# The 6.4 dB rule for a loss-limited travelling-wave modulator

## Problem

A silicon Mach-Zehnder modulator is driven by a metal line in its back-end stack. The line runs beside the phase shifter over a length $L$ = 2 mm. Compare two model lines, each with a single loss mechanism. Their microwave losses per length, in dB/mm, are

- **line S**, skin-effect loss: $\alpha(f)=\alpha_S\,(f/f_0)^{1/2}$, with an assumed $\alpha_S$ = 1.5 dB/mm;
- **line Q**, quadratic loss: $\alpha(f)=\alpha_Q\,(f/f_0)^{2}$, with an assumed $\alpha_Q$ = 0.2 dB/mm.

The reference frequency is $f_0$ = 10 GHz. Both laws are taken to hold from zero frequency through every frequency found below.

The other premises are:

- The microwave phase velocity equals the optical group velocity $v$ at every frequency.
- Source and load are matched to a real, frequency-independent line impedance. There is no reflected wave, and the voltage amplitude $V_0$ at the input is the same at every frequency.
- The local phase shift is proportional to the local line voltage, with a frequency-independent coefficient $\kappa$ in rad/(V mm).
- The modulator is biased at quadrature, the signal is small, and the detector has a flat response.

Find

1. the total microwave loss at the electrical 3 dB point;
2. the 3 dB frequency of each line;
3. the two frequencies when the length becomes 4 mm.

**Conventions.** The voltage amplitude decays as $e^{-az}$, with $a$ in Np/mm. The electrical 3 dB point is the frequency at which the detected electrical signal power is half its low-frequency value.

## Solution

### Step 1: Follow the light

The voltage on the line is

$$V(z,t)=V_0\,e^{-az}\cos\!\left[\omega\left(t-\frac{z}{v}\right)\right].$$

Light that enters at time $t_0$ reaches position $z$ at $t=t_0+z/v$.

> **Pause and predict.** What does this light see in the argument of the cosine?

The two terms $z/v$ cancel, and the argument stays at $\omega t_0$. The light therefore sees one fixed phase of the microwave, with an amplitude that shrinks along the line. It collects the phase shift

$$\Delta\phi(t_0)=\kappa\int_0^L V_0e^{-az}\cos(\omega t_0)\,dz
=\kappa V_0\cos(\omega t_0)\,\frac{1-e^{-aL}}{a}.$$

The units agree: rad/(V mm) times V times mm gives rad.

Without loss the amplitude would be $\kappa V_0L$. Dividing by it gives the normalised response

$$m(x)=\frac{1-e^{-x}}{x},\qquad x=aL .$$

As $x\to0$, $m\to1$. Both loss laws vanish at zero frequency, so $m$ is also the response relative to its low-frequency value.

### Step 2: Turn "3 dB" into an equation

At quadrature, the small-signal optical power is linear in $\Delta\phi$. The detector current follows the optical power, and electrical power goes as the square of the current. Half the electrical power therefore means

$$m^2=\frac12,\qquad\text{or}\qquad \frac{1-e^{-x}}{x}=\frac{1}{\sqrt2}.$$

> **Pause and predict.** Suppose that the microwave loses half its power by the end of the line. Is the modulator then at its 3 dB point?

It is not. In that case $e^{-x}=1/\sqrt2$ and $x=\tfrac12\ln2$, which gives $m$ = 0.845. The response is down by $-20\log_{10}m$ = 1.46 dB. The light averages the voltage over the whole line, and the voltage before the end is higher than at the end. The line can thus lose more than half its microwave power before the response reaches the 3 dB point.

### Step 3: Solve for the total loss

First check that there is a single solution. With $s=z/L$,

$$m(x)=\int_0^1e^{-xs}\,ds,\qquad \frac{dm}{dx}=-\int_0^1 s\,e^{-xs}\,ds<0 .$$

The response falls steadily from 1 towards 0, so it passes $1/\sqrt2$ once.

Now write the condition as $e^{-x}=1-x/\sqrt2$ and set $w=x-\sqrt2$. It becomes

$$w\,e^{w}=-\sqrt2\,e^{-\sqrt2}.$$

> **Pause and predict.** One solution can be read off at once. Is it the one you need?

The obvious solution $w=-\sqrt2$ gives $x=0$. It entered when the equation was multiplied by $x$, and it is not a 3 dB point, because $m(0)=1$. The other real solution is the principal branch $W_0$ of the Lambert function:

$$x_*=\sqrt2+W_0\!\left(-\sqrt2\,e^{-\sqrt2}\right).$$

Its value is $x_*$ = 0.738 Np.

An amplitude ratio $e^{-x}$ is a loss of $20\log_{10}e^{x}=(20/\ln10)\,x$ in decibels. The total loss at the 3 dB point is therefore

$$D_*=\frac{20}{\ln10}\,x_*,$$

which is **6.41 dB**. At this point the voltage amplitude at the end of the line is 0.478 of its input value.

This answers part 1. Of the loss laws, only their vanishing at zero frequency has been used, so both lines share the same $D_*$.

### Step 4: Find the frequencies

The 3 dB condition is now $\alpha(f)\,L=D_*$. For $L$ = 2 mm, the loss per length at the 3 dB point is $D_*/L$ = 3.21 dB/mm.

> **Pause and predict.** Which power of $D_*/L$ will appear in the frequency of each line?

Write both laws as $\alpha=\alpha_0(f/f_0)^p$. Solving for the frequency gives

$$f_{3\mathrm{dB}}=f_0\left(\frac{D_*}{\alpha_0L}\right)^{1/p}.$$

The bracket is dB divided by (dB/mm)(mm), a pure number, so the result has the unit of $f_0$.

**Line S**, with $p=\tfrac12$:

$$f_S=f_0\left(\frac{D_*}{\alpha_SL}\right)^2 .$$

Here $\alpha_SL$ = (1.5 dB/mm)(2 mm) = 3 dB. The bracket is 2.14, and

$f_S$ = (10 GHz)(2.14)² = **45.7 GHz**.

**Line Q**, with $p=2$:

$$f_Q=f_0\left(\frac{D_*}{\alpha_QL}\right)^{1/2}.$$

Here $\alpha_QL$ = (0.2 dB/mm)(2 mm) = 0.400 dB. The bracket is 16.0, and

$f_Q$ = (10 GHz)(16.0)$^{1/2}$ = **40.0 GHz**.

### Step 5: Change the length

With $f_0$ and $\alpha_0$ fixed, the formula gives $f_{3\mathrm{dB}}\propto L^{-1/p}$:

$$f_S\propto L^{-2},\qquad f_Q\propto L^{-1/2}.$$

> **Pause and predict.** The length grows from 2 mm to 4 mm. By what factor does each frequency fall?

The length doubles, so $f_S$ falls by a factor of 4 and $f_Q$ by a factor of $\sqrt2$.

| Length | Line S | Line Q |
|---|---|---|
| 2 mm | 45.7 GHz | 40.0 GHz |
| 4 mm | 11.4 GHz | 28.3 GHz |

The order reverses: line S has the higher 3 dB frequency at 2 mm, and line Q has it at 4 mm. These frequencies belong to the model lines with the assumed losses.

The plot below shows both 3 dB frequencies against length, with $\alpha_S$ = 1.5 dB/mm, $\alpha_Q$ = 0.2 dB/mm and $f_0$ = 10 GHz held fixed and both loss laws taken to hold over the whole plotted range. On the logarithmic axes each power law is a straight line, and line S falls more steeply. The two cross at $L$ = 2.18 mm, between the two marked lengths, which is why the order reverses.

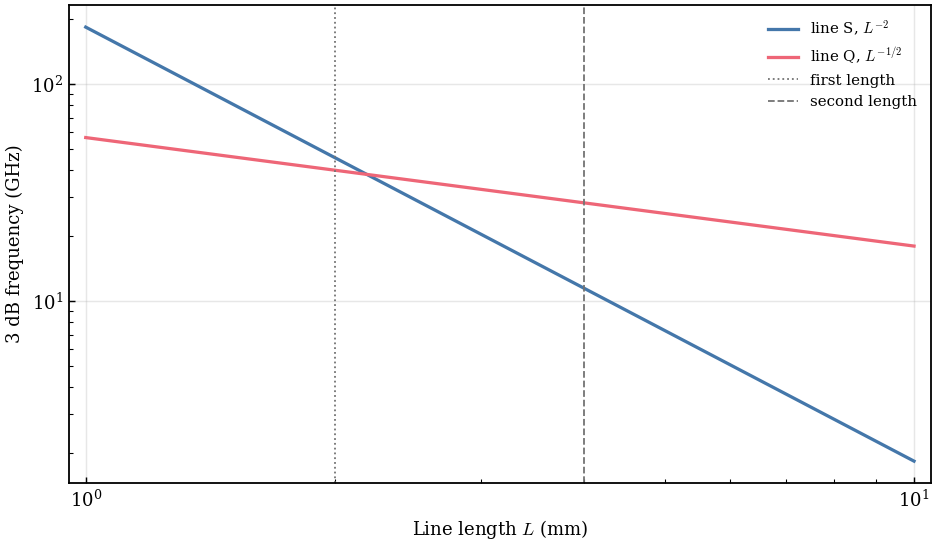

### Step 6: Check by substitution

Put $f_S$ back into the loss law of line S at $L$ = 2 mm:

- loss per length: $\alpha_S(f_S/f_0)^{1/2}$ = 3.21 dB/mm;
- total attenuation: $x=(\ln10/20)\,\alpha L$ = 0.738 Np;
- response: $m=(1-e^{-x})/x$ = 0.707;
- relative electrical power: $m^2$ = 0.500.

The electrical power is half its low-frequency value, as required.